# Roughness spectrum of a linearly smoothed etched surface: limits and scaling

## 1. Model and conventions

An etch front recedes at the mean rate $R$. Let $h(\mathbf x,t)$ be the height above the receding mean plane, positive towards the plasma. The lateral coordinate $\mathbf x$ has $d$ components: $d=2$ for a surface, $d=1$ for a one-dimensional model of a profile. Angle brackets denote averages over the noise.

Premises:

1. The front is unbounded and flat at $t=0$.
2. The local vertical etch rate does not depend on the slope, and the smoothing is linear and isotropic:
$$\partial_t h=\nu\nabla^2h-K\nabla^4h+\eta .\tag{1}$$
3. The noise has zero mean and is white in space and time:
$$\langle\eta(\mathbf x,t)\,\eta(\mathbf x',t')\rangle=2D\,\delta^d(\mathbf x-\mathbf x')\,\delta(t-t').\tag{2}$$
4. The coefficients $\nu$, $K$, $D$ are constant and positive, except in Section 9, where $\nu<0$.

With $\nu>0$ a crest, where $\nabla^2h<0$, recedes faster than a trough. The $K$ term is $-\nabla\cdot\mathbf j$ for the surface current $\mathbf j=K\nabla(\nabla^2h)$; it moves material without removing any.

**Noise strength for $d=2$.** Let etching consist of independent point events, each removing a volume $v$. On an area $A$ in a time $\Delta t$ their number is Poisson distributed, with mean and variance $RA\,\Delta t/v$. Each event lowers the average height of the area by $v/A$, so the etched depth has variance $vR\,\Delta t/A$. Equation (2) gives $2D\,\Delta t/A$ for the same quantity. Hence

$$D=\tfrac12vR .\tag{3}$$

## 2. The spectrum

Define the transform, the spectrum $S$ and the rms width $W$ by

$$\hat h(\mathbf k,t)=\int h\,e^{-i\mathbf k\cdot\mathbf x}\,d^dx,\qquad \langle\hat h(\mathbf k,t)\hat h(\mathbf k',t)\rangle=(2\pi)^d\delta^d(\mathbf k+\mathbf k')\,S(k,t),$$

$$W^2=\langle h^2\rangle=\int\frac{d^dk}{(2\pi)^d}\,S(k,t).$$

The wavenumber $k$ is angular; the wavelength is $2\pi/k$. Equation (1) separates into modes:

$$\partial_t\hat h=-r\hat h+\hat\eta,\qquad r=\nu k^2+Kk^4 .$$

For a flat start, $\hat h=\int_0^te^{-r(t-t')}\hat\eta(t')\,dt'$. By (2) the transformed noise has the correlator $2D(2\pi)^d\delta^d(\mathbf k+\mathbf k')\delta(t-t')$. The delta function in time removes one of the two time integrals in $\langle\hat h\hat h\rangle$, leaving

$$S(k,t)=2D\int_0^te^{-2r(t-t')}dt'=D\,\frac{1-e^{-2rt}}{r}.\tag{4}$$

The form is the same for every $d$. It satisfies $\partial_tS=2D-2rS$: the noise feeds each mode at the rate $2D$, and smoothing drains it at the rate $2rS$. The integral shows that $S$ increases with $t$ and decreases with $r$.

## 3. Dimensional analysis

Equation (1) is linear, so the height can be given a dimension $\mathsf H$ independent of lateral length $\mathsf X$ and time $\mathsf T$:

$$[\nu]=\mathsf X^2\mathsf T^{-1},\quad[K]=\mathsf X^4\mathsf T^{-1},\quad[D]=\mathsf H^2\mathsf X^d\mathsf T^{-1},\quad[S]=\mathsf H^2\mathsf X^d .$$

Three coefficients fix three scales: a length, a time and a squared height,

$$\ell=\sqrt{K/\nu},\qquad\tau=K/\nu^2,\qquad D\ell^{2-d}/\nu .$$

With $q=k\ell$ and $\theta=t/\tau=\nu^2t/K$, the rate is $r=(q^2+q^4)/\tau$ and

$$S=D\tau\,\frac{1-e^{-2\theta(q^2+q^4)}}{q^2+q^4}.\tag{5}$$

Consequences:

- $D$ is a prefactor. $S\propto D$ and $W\propto\sqrt D$ at every noise strength, so $D$ has no crossover.
- The scaled width depends on the single group $\theta$.
- Short time, small $\nu$ and large $K$ are one limit, $\theta\ll1$. Long time, large $\nu$ and small $K$ are the opposite limit, $\theta\gg1$.

**One mechanism at a time.** For $r=ck^n$ the one length that can be built from $c$ and $t$ is $(ct)^{1/n}$. Therefore

$$W^2\propto Dt\,(ct)^{-d/n},\qquad W\propto t^{(n-d)/2n}.$$

The prefactor is proportional to $\int_0^\infty y^{d-1-n}(1-e^{-2y^n})\,dy$, which converges for $d<n$.

| Mechanism | Lateral length | $W$ for $d=1$ | $W$ for $d=2$ |
|---|---|---|---|
| $K$ term, $n=4$ | $(Kt)^{1/4}$ | $t^{3/8}$ | $t^{1/4}$ |
| $\nu$ term, $n=2$ | $(\nu t)^{1/2}$ | $t^{1/4}$ | integral diverges |

For $d=n=2$ the integral diverges logarithmically at large wavenumber. The width of a surface therefore keeps a dependence on $K$ at long times (Section 5).

## 4. Regimes of the spectrum

**Young modes, $rt\ll1$.** Expanding the exponential in (4),

$$S=2Dt\left[1-rt+\tfrac23(rt)^2+\dots\right].\tag{6}$$

The leading term is a plateau, independent of $k$, $\nu$ and $K$. It is the accumulated noise.

**Saturated modes, $rt\gg1$.** Here $S\to D/r$, with a relative deficit $e^{-2rt}$. The saturated spectrum has two branches:

$$\frac Dr=\frac{D}{\nu k^2}\left[1-q^2+O(q^4)\right],\qquad q\ll1,\tag{7}$$

$$\frac Dr=\frac{D}{Kk^4}\left[1-q^{-2}+O(q^{-4})\right],\qquad q\gg1.\tag{8}$$

Their leading terms cross at $k=1/\ell$, where $D/r$ is half of either.

**The knee.** The plateau $2Dt$ meets $D/r$ at $2rt=1$. Call this wavenumber $1/\xi$; there $S=2Dt(1-e^{-1})$. The condition reads $\xi^4-2\nu t\,\xi^2-2Kt=0$, with the positive root

$$\xi^2=\nu t+\sqrt{\nu^2t^2+2Kt}=\ell^2\left(\theta+\sqrt{\theta^2+2\theta}\right).\tag{9}$$

Its limits are

$$\xi^2=\sqrt{2Kt}\left[1+\sqrt{\theta/2}+O(\theta)\right],\qquad\theta\ll1,$$

$$\xi^2=2\nu t\left[1+\frac1{2\theta}+O(\theta^{-2})\right],\qquad\theta\gg1.$$

Setting $\xi=\ell$ in (9) gives $\theta=1/4$. Before that time the knee lies above $1/\ell$, and the plateau passes directly into the $k^{-4}$ branch. After it, a $k^{-2}$ range opens between $1/\xi$ and $1/\ell$. The ratio of its end points, $\xi/\ell$, tends to $\sqrt{2\theta}$.

## 5. Width of a surface, $d=2$

Put $u=q^2$, so that $d^2k/(2\pi)^2\to du/(4\pi\ell^2)$. Then (5) gives

$$W^2=\frac{D}{4\pi\nu}F(\theta),\qquad F(\theta)=\int_0^\infty\frac{1-e^{-2\theta(u+u^2)}}{u+u^2}\,du .\tag{10}$$

Differentiation removes the denominator. Completing the square, $u+u^2=(u+\tfrac12)^2-\tfrac14$, and writing $\sigma=\sqrt{\theta/2}$,

$$F'(\theta)=2\int_0^\infty e^{-2\theta(u+u^2)}du=\frac{\sqrt\pi}{2\sigma}\,e^{\sigma^2}\operatorname{erfc}\sigma .$$

With $F(0)=0$ and $d\theta=4\sigma\,d\sigma$,

$$F(\theta)=2\sqrt\pi\int_0^\sigma e^{s^2}\operatorname{erfc}s\,ds .\tag{11}$$

**Small $\theta$.** Insert $e^{s^2}\operatorname{erfc}s=1-2s/\sqrt\pi+s^2-\dots$ and integrate:

$$F=\sqrt{2\pi\theta}-\theta+\frac{\sqrt{2\pi}}{6}\,\theta^{3/2}+O(\theta^2).$$

In the original variables,

$$W^2=D\sqrt{\frac{t}{8\pi K}}\left[1-\sqrt{\frac{\theta}{2\pi}}+O(\theta)\right].\tag{12}$$

The leading term is free of $\nu$ and gives the $t^{1/4}$ law of Section 3. The first correction to $W^2$ is $-D\nu t/(4\pi K)$, linear in $\nu$.

**Large $\theta$.** The asymptotic series $e^{\sigma^2}\operatorname{erfc}\sigma\sim(\sigma\sqrt\pi)^{-1}[1-1/(2\sigma^2)+3/(4\sigma^4)-\dots]$ gives

$$F'=\theta^{-1}-\theta^{-2}+3\theta^{-3}-\dots$$

To find the constant of integration, split (10) at $u=\epsilon$, with $1/\theta\ll\epsilon\ll1$.

- Below $\epsilon$, substitute $w=u+u^2$, for which $du=[1+O(w)]\,dw$. This part tends to $\int_0^\epsilon(1-e^{-2\theta w})\,dw/w\to\ln(2\theta\epsilon)+\gamma$, where $\gamma$ is Euler's constant.
- Above $\epsilon$, the exponential is at most $e^{-2\theta\epsilon}$ and drops out. This part tends to $\ln(1+1/\epsilon)\to-\ln\epsilon$.

The splitting point cancels in the sum, so

$$W^2=\frac{D}{4\pi\nu}\left[\ln2\theta+\gamma+\frac1\theta+O(\theta^{-2})\right].\tag{13}$$

Since $2\theta\to\xi^2/\ell^2$, the leading term is $(D/2\pi\nu)\ln(\xi/\ell)$. Each factor $e$ of wavenumber within the $k^{-2}$ range adds $D/(2\pi\nu)$ to $W^2$. At fixed $t$, the squared width diverges as $\ln(1/K)$ for $K\to0$ and falls as $(\ln\nu)/\nu$ for $\nu\to\infty$.

**Local exponents.** Define

$$\beta=\frac{\partial\ln W}{\partial\ln t}=\frac{\theta F'}{2F}.$$

Because $W^2\propto\nu^{-1}F(\nu^2t/K)$, the same function fixes the response to both smoothing coefficients:

$$\frac{\partial\ln W}{\partial\ln K}=-\beta,\qquad\frac{\partial\ln W}{\partial\ln\nu}=2\beta-\frac12 .\tag{14}$$

By (11), $4\beta$ is the value of $e^{s^2}\operatorname{erfc}s$ at $s=\sigma$ divided by its mean over $0\le s\le\sigma$. This function equals $(2/\sqrt\pi)\int_0^\infty e^{-p^2-2ps}dp$, so it is positive and decreasing. Hence $0<\beta<1/4$, and raising either $K$ or $\nu$ lowers $W$. From (12) and (13),

$$\beta=\frac14\left[1-\sqrt{\frac\theta{2\pi}}+O(\theta)\right],\qquad\theta\ll1,$$

$$\beta=\frac{1+O(1/\theta)}{2(\ln2\theta+\gamma)},\qquad\theta\gg1.$$

Define the crossover of the width as the point where the two responses in (14) are equal, $\beta=1/6$. Solving this numerically with (11) gives $\theta_*$ = 1.88.

## 6. Width of a profile, $d=1$

From (5),

$$W^2=\frac{D\ell}{\nu}G(\theta),\qquad G=\frac1\pi\int_0^\infty\frac{1-e^{-2\theta(q^2+q^4)}}{q^2+q^4}\,dq,\qquad G'=\frac2\pi\int_0^\infty e^{-2\theta(q^2+q^4)}dq .$$

**Small $\theta$.** In $G'$ expand $e^{-2\theta q^2}$ and use $\int_0^\infty q^me^{-2\theta q^4}dq=\tfrac14\Gamma\!\left(\tfrac{m+1}4\right)(2\theta)^{-(m+1)/4}$. Integration from $G(0)=0$ gives

$$G=\frac{\Gamma(1/4)}{3\pi}(2\theta)^{3/4}-\frac{\Gamma(3/4)}{5\pi}(2\theta)^{5/4}+O(\theta^{7/4}).$$

**Large $\theta$.** Expand $e^{-2\theta q^4}$ instead: $G'=(2\pi\theta)^{-1/2}[1-3/(8\theta)+\dots]$. For the constant of integration, write $1/(q^2+q^4)=1/q^2-1/(1+q^2)$ in $G$. The first piece gives $\sqrt{2\theta/\pi}+O(\theta^{-1/2})$, and the second tends to $-1/2$. Thus

$$G=\sqrt{\frac{2\theta}\pi}-\frac12+\frac{3}{4\sqrt{2\pi\theta}}+O(\theta^{-3/2}).$$

The leading term, $W^2=D\sqrt{2t/(\pi\nu)}$, is free of $K$, so the limit $K\to0$ is finite for $d=1$. The first correction is the constant $-D\ell/(2\nu)$, proportional to $\sqrt K$. The leading terms of the two regimes cross at $\theta=\tfrac12[3\sqrt\pi/\Gamma(1/4)]^4$ = 2.31.

**A line across a surface is a different object.** For $d=2$, the heights along a line of constant $y$ have the spectrum $S_{\rm line}(k_x)=\int S\,dk_y/2\pi$. For $t\to\infty$ and $k_x>0$, use $1/r=\nu^{-1}[k^{-2}-(k^2+\ell^{-2})^{-1}]$. With $q_x=k_x\ell$,

$$S_{\rm line}=\frac{D\ell}{2\nu}\left[\frac1{q_x}-\frac1{\sqrt{1+q_x^2}}\right].$$

This is $D(2\nu k_x)^{-1}[1-q_x+\dots]$ for $q_x\ll1$ and $D(4Kk_x^3)^{-1}[1-3/(4q_x^2)+\dots]$ for $q_x\gg1$. The line has the exponents $-1$ and $-3$, where the $d=1$ model has $-2$ and $-4$.

## 7. Finite window and resolution, $d=2$

Represent a window of size $L$ and a resolution $a$ by a sharp filter that keeps $k_L\le k\le k_a$, with $k_L=2\pi/L$ and $k_a=\pi/a$. Write $q_L=k_L\ell$ and $q_a=k_a\ell$. Restricting (10) to this band and letting $t\to\infty$ gives a finite width:

$$W_\infty^2=\frac{D}{4\pi\nu}\,\ln\frac{1+q_L^{-2}}{1+q_a^{-2}} .\tag{15}$$

For $a\to0$ the two regimes of $L$ are

$$W_\infty^2=\frac{D}{2\pi\nu}\left[\ln\frac{L}{2\pi\ell}+\frac{q_L^2}2+\dots\right],\qquad L\gg2\pi\ell,$$

$$W_\infty^2=\frac{DL^2}{16\pi^3K}\left[1-\frac1{2q_L^2}+\dots\right],\qquad L\ll2\pi\ell .$$

The saturated width is proportional to $L$ in small windows and grows as the square root of a logarithm in large ones.

**Saturation time.** Every retained mode has $r\ge r(k_L)$. The relative deficit of the filtered $W^2$ from (15) is therefore at most $e^{-t/t_L}$, where

$$t_L=\frac1{2r(k_L)}=\frac{\tau}{2q_L^2(1+q_L^2)} .$$

At $t=t_L$ the knee reaches the edge of the band, $\xi=L/2\pi$. For large windows $t_L=L^2(8\pi^2\nu)^{-1}[1-q_L^2+\dots]$. For small windows $t_L=L^4(32\pi^4K)^{-1}[1-q_L^{-2}+\dots]$.

**What the filter removes.** Use $S\le2Dt$ below $k_L$ and $S\le D/(Kk^4)$ above $k_a$. The two losses from the unfiltered $W^2$ obey

$$\Delta W_L^2\le\frac{Dt\,k_L^2}{2\pi},\qquad\Delta W_a^2\le\frac{D}{4\pi Kk_a^2}.\tag{16}$$

**Slope.** The mean square slope is the integral of $k^2S$. For the modes below $k_a$, the inequality $S\le D/r$ gives

$$\langle(\nabla h)^2\rangle\le\frac{D}{4\pi K}\ln(1+q_a^2),\tag{17}$$

with equality as $t\to\infty$. As $a\to0$ the width converges, by (16), while the saturated slope diverges logarithmically.

## 8. Etch rate at fixed depth, $d=2$

Add two premises. The curvature term is proportional to the etch rate, $\nu=bR$ with a fixed length $b$. The event volume $v$ and the coefficient $K$ do not depend on $R$. An etch to depth $Z$ takes $t=Z/R$, so (3) and (10) give

$$W^2=\frac{v}{8\pi b}\,F\!\left(\frac R{R_0}\right),\qquad R_0=\frac{K}{b^2Z}.\tag{18}$$

The limits follow from (12) and (13):

$$W^2=v\sqrt{\frac{RZ}{32\pi K}}\left[1-\sqrt{\frac{R}{2\pi R_0}}+\dots\right],\qquad R\ll R_0,$$

$$W^2=\frac{v}{8\pi b}\left[\ln\frac{2R}{R_0}+\gamma+\frac{R_0}R+\dots\right],\qquad R\gg R_0 .$$

At fixed depth $\partial\ln W/\partial\ln R=\beta>0$, so a slower etch leaves a smoother surface. The reason is that $Dt$ and $\nu t$ are fixed by the depth, while $Kt$ grows with the duration. The crossover lies at $R=\theta_*R_0$. If instead $K$ were also proportional to $R$, the rate would cancel from $\theta$, and the width at a given depth would be independent of it.

## 9. Negative $\nu$, $d=2$

The derivation of (4) holds for either sign of $r$, with $S=2Dt$ at $r=0$. For $\nu<0$, build $\ell$ and $\tau$ from $\lvert\nu\rvert$. Then $r=(q^4-q^2)/\tau$, and the modes with $0<q<1$ grow exponentially.

The rate has its minimum, $-1/(4\tau)$, at $q^2=1/2$. The spectrum therefore peaks at the wavelength $2\sqrt2\,\pi\ell$ at every $t>0$, with the height

$$S_{\max}=4D\tau\left(e^{\theta/2}-1\right).$$

Completing the square as in Section 5,

$$W^2=\frac{D}{4\pi\lvert\nu\rvert}F_-(\theta),\qquad F_-=2\sqrt\pi\int_0^\sigma e^{s^2}(1+\operatorname{erf}s)\,ds .\tag{19}$$

For small $\theta$, $F_-=\sqrt{2\pi\theta}+\theta+\dots$ The correction $-D\nu t/(4\pi K)$ to $W^2$ thus holds for both signs of $\nu$, and the width passes smoothly through $\nu=0$.

For large $\theta$ the upper limit dominates, where $\operatorname{erf}s\to1$. Integration by parts gives

$$F_-=\sqrt{\frac{8\pi}\theta}\;e^{\theta/2}\left[1+\frac1\theta+O(\theta^{-2})\right].$$

The peak changes from linear to exponential growth at $\theta/2=1$, that is, at $t=2\tau$.

## 10. Numbers for a model of GaAs in BCl₃/Cl₂

Take a $d=2$ model of a gallium arsenide surface etched in a BCl₃/Cl₂ plasma at $R$ = 5 nm/s to a depth $Z$ = 1000 nm. The window is $L$ = 1000 nm. The following parameters are assumed, and all results below belong to the model, not to the material:

- event volume $v$ = 0.2 nm³;
- curvature length $b$ = 0.2 nm;
- surface transport coefficient $K$ = 25 nm⁴/s;
- resolution $a$ = 1 nm.

They give $D$ = 0.500 nm⁴/s and $\nu$ = 1 nm²/s. The scales are $\ell$ = 5 nm, $\tau$ = 25 s and $\sqrt{D/4\pi\nu}$ = 0.199 nm. The etch lasts 200 s, so it ends at $\theta$ = 8.

**Crossovers.**

| Change | Condition | Location |
|---|---|---|
| $k^{-2}$ to $k^{-4}$ branch | $k=1/\ell$ | wavelength 31.4 nm |
| Plateau to saturated modes, end of etch | $k=1/\xi$ | wavelength 129 nm |
| $k^{-2}$ range opens | $\theta=1/4$ | $t$ = 6.25 s |
| Equal response of $W$ to $K$ and $\nu$ | $\theta=\theta_*$ | $t$ = 47.0 s |
| Window saturates | $t=t_L$ | $t$ = 1.27 × 10⁴ s |
| Slow to fast etch at depth $Z$ | $R=\theta_*R_0$ | $R$ = 1.18 nm/s |

The etch ends after the $k^{-2}$ range has opened and after the crossover of the width, but before the window saturates.

The knee of the spectrum moves to smaller $k$ as the plateau $2Dt$ rises, while the modes well above it stay on the saturated curve $D/r$. The figure shows this for (4) at four times, with $D$ = 0.500 nm⁴/s, $\nu$ = 1 nm²/s and $K$ = 25 nm⁴/s held fixed. At $t$ = 1 s the plateau passes directly into the $k^{-4}$ branch; by the end of the etch, at 200 s, a $k^{-2}$ range lies between the marked wavenumbers $1/\xi$ and $1/\ell$, and continued etching to 2000 s would widen it.

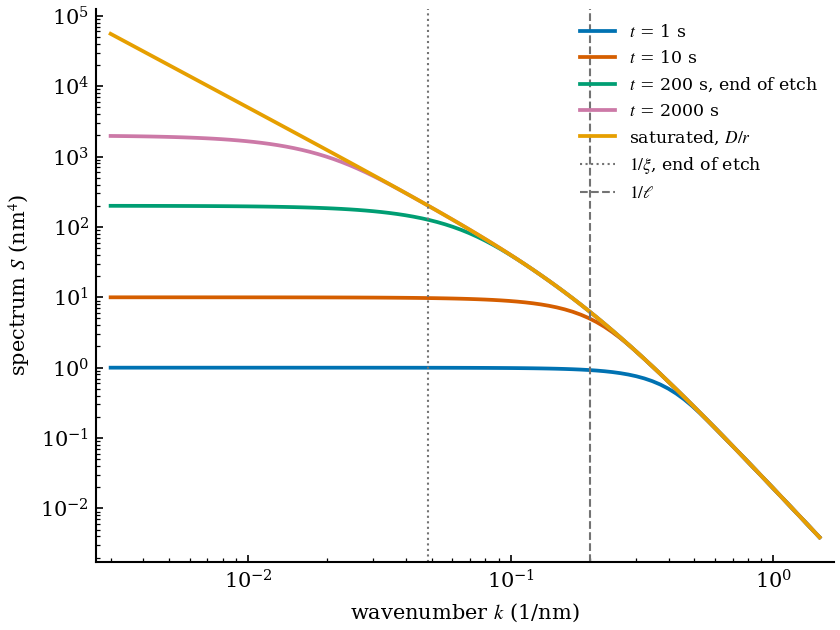

**Spectrum at the end of the etch.** One wavelength is taken from each regime. Spectral values are in nm⁴.

| Wavelength (nm) | Expansion | Leading term | With first correction | Full result (4) |
|---|---|---|---|---|
| 500 | (6) | 200 | 194 | 194 |
| 60 | (7) | 45.6 | 33.1 | 35.7 |
| 10 | (8) | 0.128 | 0.115 | 0.117 |

**Width against time.** The full width comes from (10) and (11). The early and late forms are (12) and (13) with the terms shown there.

| $t$ (s) | $\theta$ | $\xi$ (nm) | $W$ (nm) | Early form (nm) | Late form (nm) | $\beta$ |
|---|---|---|---|---|---|---|
| 1 | 0.0400 | 2.85 | 0.136 | 0.135 | – | 0.232 |
| 10 | 0.400 | 5.87 | 0.225 | 0.217 | – | 0.201 |
| 50 | 2 | 11.0 | 0.302 | 0.248 | 0.313 | 0.165 |
| 200 | 8 | 20.6 | 0.371 | – | 0.372 | 0.131 |
| 2000 | 80 | 63.4 | 0.475 | – | 0.475 | 0.0872 |

At the end of the etch the late form is within 1% of the full width.

**Filter and slope.** By (16), the window removes at most 0.46% of the final $W^2$, and the resolution at most 0.12%. Continued etching would raise the filtered width to the limit (15), $W_\infty$ = 0.525 nm. By (17), the rms slope of the filtered surface stays below 0.094 at all times.

**Response of the final width.**

- Doubling $K$ lowers $W$ by 9.2%. By (18), halving the etch rate at fixed depth has the same effect.
- Doubling $\nu$ at fixed $D$, $K$ and $t$ lowers $W$ by 17%, more than doubling $K$ does.
- Halving the event volume $v$ halves $D$ and lowers $W$ by 29%, the largest of these reductions.
- Reversing the sign of $\nu$ produces a spectral peak at the wavelength 44.4 nm and, by (19), raises the final width from 0.371 nm to 2.12 nm.